Appendix. Progressive leakage growth limited by series resistance

Premises and conventions

A first breakdown has opened a leaking spot in the gate oxide of a transistor. The gate is held at a constant voltage V > 0 relative to the source contact, and the drain contact is open. All leakage passes through the spot and then through one source access region of constant resistance R. The leakage current I is counted positive from gate to source. The clock starts at t = 0 with I = I₀ > 0, and growth is followed up to a chosen end current I_f > I₀.

The voltage across the spot is called u. The growth model states that the relative growth rate of the current depends exponentially on u:

(1/I) dI/dt = (1/t₀) exp(gu).

Here g > 0 is a constant with the unit 1/V, and t₀ > 0 is a constant time. The law is used for u ≥ 0, and t₀ and g do not change during growth. The symbol ln denotes the natural logarithm. Three abbreviations recur:

τ = t₀ exp(−gV),
x = gRI,
s = t/τ.

The variable x is the voltage drop RI measured in units of 1/g. Its values at I₀ and I_f are x₀ and x_f.

Problem A1. From the spot voltage to the growth law

Express the growth law through the applied voltage. Find the momentary time constant I/(dI/dt), and solve the case R = 0.

Solution. The same current I flows through the spot and the access region, so the applied voltage divides as V = u + RI. Hence u = V − RI, and the growth law becomes

dI/dt = (I/t₀) exp[g(V − RI)] = (I/τ) exp(−gRI).

The condition u ≥ 0 means I ≤ V/R. The end current must therefore satisfy I_f ≤ V/R.

Dividing I by its rate of change gives the momentary time constant

I/(dI/dt) = τ exp(gRI).

It rises with the current, because a larger current takes a larger share of V away from the spot. This is the feedback that slows the growth.

For R = 0 the time constant stays at τ. The solution with I(0) = I₀ is

I(t) = I₀ exp(t/τ),

and the time to reach I_f is

t_free = τ ln(I_f/I₀).

This time serves below as the reference without series resistance.

Problem A2. The current of fastest growth

Write the growth law without units. Find the current at which dI/dt is largest, and the value of that largest rate.

Solution. Multiply the growth law by gRτ. With x = gRI and s = t/τ it reads

dx/ds = x exp(−x).

No parameter is left in the equation. Two devices with different R, g, V and t₀ follow the same curve x(s) if they start at the same x₀.

The second derivative follows from the chain rule:

d²x/ds² = [d(x exp(−x))/dx] (dx/ds)
= (1 − x) exp(−x) · x exp(−x)
= (1 − x) x exp(−2x).

It is positive for x < 1 and negative for x > 1. Growth that starts below x = 1 therefore accelerates up to x = 1 and decelerates afterwards. The turning point is the current

I* = 1/(gR),

at which the access region takes the voltage 1/g. It lies within the range I ≤ V/R if gV ≥ 1.

At x = 1 the rate is dx/ds = 1/e. Converted back to current and time, the largest rate is

(dI/dt)_max = 1/(e gRτ) = I*/(eτ).

At fixed τ the largest rate is inversely proportional to R.

Problem A3. The growth time

Find the time in which the current grows from I₀ to I_f for R > 0, and show that the result fixes I(t) uniquely.

Solution. Separate the variables in dx/ds = x exp(−x):

ds = [exp(x)/x] dx.

The integral of the right-hand side is the exponential integral. For x > 0 it is defined by

Ei(x) = P ∫ from −∞ to x of [exp(y)/y] dy,

where P denotes the principal value at y = 0. Its derivative for x > 0 is exp(x)/x. Integration from x₀ to x_f, both positive, gives s = Ei(x_f) − Ei(x₀), and hence

t = t₀ exp(−gV) [Ei(gRI_f) − Ei(gRI₀)].

Differentiation with respect to the end current confirms the result:

dt/dI_f = τ exp(gRI_f)/I_f,

which is the reciprocal of the growth rate at I_f.

Since exp(x)/x is positive, t increases strictly with the end current. Each time between zero and the time at which I = V/R thus belongs to one current. That current is the root of

Ei(gRI) = Ei(gRI₀) + t/τ.

The applied voltage enters the growth time through the factor exp(−gV), and the resistance enters through the bracket.

Problem A4. Weak loading and the logarithmic limit

Expand the growth time for small voltage drops. Prove that it tends to t_free as gRI_f tends to zero, and find a current up to which t_free falls short of t by less than a prescribed fraction ε of t_free.

Solution. Divide the power series of exp(x) by x:

exp(x)/x = 1/x + Σ xⁿ⁻¹/n!, with n = 1, 2, 3, …

The series converges uniformly on the finite interval from x₀ to x_f, so it may be integrated term by term:

Ei(x_f) − Ei(x₀) = ln(x_f/x₀) + Σ (x_fⁿ − x₀ⁿ)/(n·n!).

Because x_f/x₀ = I_f/I₀, the first term reproduces t_free. The term n = 1 is the leading correction, and to first order in R

t = τ [ln(I_f/I₀) + gR(I_f − I₀)].

Every term of the sum is positive, so series resistance lengthens the growth time.

A bound follows directly from the integral. For x₀ < x < x_f the factor exp(x) lies between 1 and exp(x_f). Therefore

ln(I_f/I₀) < Ei(x_f) − Ei(x₀) < exp(x_f) ln(I_f/I₀).

Division by the logarithm gives

1 < t/t_free < exp(gRI_f).

Both bounds tend to 1 as gRI_f tends to zero, so

t/t_free → 1, with t_free = t₀ exp(−gV) ln(I_f/I₀).

The proof puts no condition on the ratio I_f/I₀ beyond I_f > I₀.

The relative excess t/t_free − 1 is smaller than exp(gRI_f) − 1. It stays below ε if exp(gRI_f) ≤ 1 + ε, that is, if

I_f ≤ ln(1 + ε)/(gR).

This condition is sufficient: it comes from the upper bound and not from the growth time itself.

Problem A5. Strong loading

Let x_f become large at fixed x₀, with gV ≥ x_f so that the spot voltage stays non-negative. Find how the current then depends on time, and what share of the growth time is spent on the last voltage drop of size 1/g.

Solution. First compare Ei(x) with exp(x)/x. Both tend to infinity, so l'Hôpital's rule applies. The ratio of their derivatives is

[exp(x)/x] / [exp(x)/x − exp(x)/x²] = 1/(1 − 1/x) → 1.

Thus x exp(−x) Ei(x) → 1. The constant Ei(x₀) does not alter this limit, so s x exp(−x) → 1 as well, where s = Ei(x) − Ei(x₀) is the scaled time.

The change of current per unit of ln t follows from the growth law:

dx/d(ln s) = s dx/ds = s x exp(−x) → 1.

In terms of the current,

dI/d(ln t) → 1/(gR).

Under strong loading the current thus grows logarithmically in time, and the slope is set by g and R. Neither t₀ nor V appears in this limiting slope.

The share of time spent between x_f − 1 and x_f is

φ = [Ei(x_f) − Ei(x_f − 1)] / [Ei(x_f) − Ei(x₀)].

By the comparison above, Ei(x_f − 1)/Ei(x_f) tends to the limit of exp(−1) x_f/(x_f − 1), which is 1/e. Hence

φ → 1 − 1/e.

More than half of the growth time then belongs to the last step 1/g of the voltage drop.

Problem A6. Sensitivity to resistance and voltage

Find how the growth time responds to R at fixed currents. Then find its voltage dependence for two end criteria: a fixed current I_f, and a fixed fraction β = RI_f/V of the applied voltage. The start current I₀, the resistance and the model constants are fixed in both voltage comparisons.

Solution. Differentiating Ei(gRI) with respect to R gives exp(gRI)/R. Therefore

∂t/∂R = τ [exp(gRI_f) − exp(gRI₀)]/R.

This is positive. Multiplication by R/t gives the logarithmic sensitivity

∂ln t/∂ln R = [exp(x_f) − exp(x₀)] / [Ei(x_f) − Ei(x₀)].

For a fixed end current the bracket in the growth time does not depend on V. It follows that

∂ln t/∂V = −g at fixed I_f.

The ratio of growth times at two voltages V₁ and V₂ is then

t(V₂)/t(V₁) = exp[g(V₁ − V₂)].

The resistance cancels from this ratio, provided that I_f ≤ V/R holds at both voltages.

For a fixed fraction β the end current is I_f = βV/R, so that x_f = gβV depends on the voltage. The derivative of Ei(gβV) with respect to V is exp(gβV)/V. Hence

∂ln t/∂V = −g + exp(gβV)/{V [Ei(gβV) − Ei(x₀)]} at fixed β.

The added term is positive, so the slope differs from −g. Reading g directly from this slope would give too small a value. The end criterion therefore has to be stated together with a voltage acceleration.

Problem A7. A narrow fin transistor: growth time

A model narrow fin transistor has an access resistance of 20 kΩ. The applied voltage is 1.2 V, the start current is 0.1 µA and the end current is 20 µA. The assumed model constants are g = 10 V⁻¹ and t₀ = 10⁹ s. Find the growth time, compare it with smaller resistances, and locate the fastest growth.

Solution. The time scale at the applied voltage is

τ = t₀ exp(−gV) = 6140 s.

The scaled currents are x₀ = 0.0200 and x_f = 4. At the end current the access region takes 0.400 V, which leaves 0.800 V across the spot. The condition u ≥ 0 is met.

The bracket of the growth time is Ei(x_f) − Ei(x₀) = 22.9, while the logarithm ln(I_f/I₀) is 5.30. This gives

t = 1.41 × 10⁵ s with series resistance,
t_free = 3.26 × 10⁴ s without it.

The access resistance lengthens the growth time by the factor 4.33.

The same currents and model constants with other resistances give:

R = 0: t = 3.26 × 10⁴ s, t/t_free = 1.
R = 5 kΩ: t = 4.06 × 10⁴ s, t/t_free = 1.25.
R = 10 kΩ: t = 5.51 × 10⁴ s, t/t_free = 1.69.
R = 20 kΩ: t = 1.41 × 10⁵ s, t/t_free = 4.33.

The last doubling of R adds more time than the one before it, as the exponential in ∂t/∂R requires. At 20 kΩ the logarithmic sensitivity ∂ln t/∂ln R is 2.34.

The fastest growth occurs at I* = 1/(gR) = 5 µA, where the current rises by 0.299 nA per second. This point is reached after 3.20 × 10⁴ s.

The share of the growth time spent on the last voltage step 1/g is φ = 42.3 %. For an allowed excess of 10 % over t_free, the sufficient condition of Problem A4 gives end currents up to 0.477 µA. The chosen end current lies above this value, and the full formula is needed for it.

I_f, the end current, is varied from 0.1 µA to 20 µA in the plot of the growth time t for the four resistances, with V = 1.2 V, I₀ = 0.1 µA, g = 10 V⁻¹ and t₀ = 10⁹ s held fixed. On the logarithmic current axis t_free is a straight line. The curves with series resistance stay close to it at small end currents and bend upward at larger ones, most strongly for the largest R.

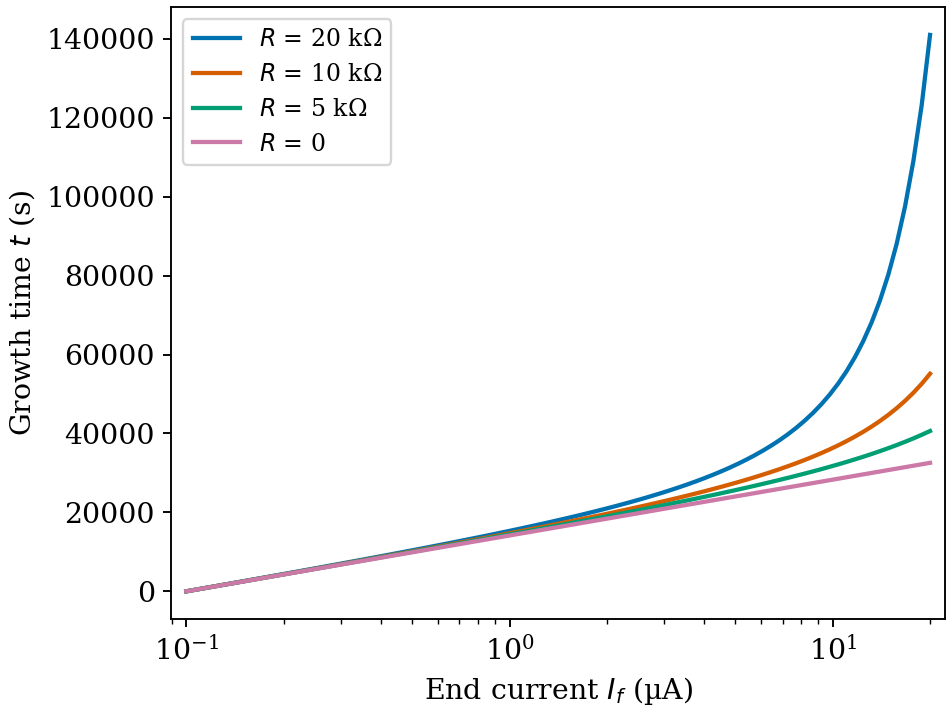

Problem A8. The same transistor: current at a given time and projection to a lower voltage

For the transistor of Problem A7, find the leakage current after 10⁵ s at 1.2 V. Then project the growth time to 0.8 V, first with the same end current and then with the same fraction β. The start current and the model constants are kept.

Solution. The elapsed time corresponds to s = t/τ = 16.3. The root of

Ei(x) = Ei(x₀) + s

is x = 3.39, and the leakage current is

I = x/(gR) = 17.0 µA.

Without series resistance the end current of 20 µA would have been passed already, since t_free is shorter than the elapsed time. With the access resistance it has not yet been reached.

At 0.8 V the same end current still leaves 0.400 V across the spot, so the growth law remains within its premises. The bracket 22.9 is unchanged, and the growth time is multiplied by

exp[g(V₁ − V₂)] = 54.6.

The projected time for the fixed end current is

t = 7.70 × 10⁶ s.

For the second criterion, the fraction at the higher voltage is β = 0.333. Keeping it at 0.8 V lowers the end current to 13.3 µA. The scaled end value becomes x_f = 2.67, and the projected time is

t = 3.77 × 10⁶ s.

This is shorter than the time for the fixed current, because growth is followed to a smaller current. At 1.2 V the local slope for fixed β is ∂ln t/∂V = −8.02 V⁻¹, compared with −g = −10 V⁻¹ for fixed I_f.

Both projections use the same growth law,

t = t₀ exp(−gV) [Ei(gRI_f) − Ei(gRI₀)],

and differ in the end current inserted. The numerical times belong to the model with the assumed g and t₀.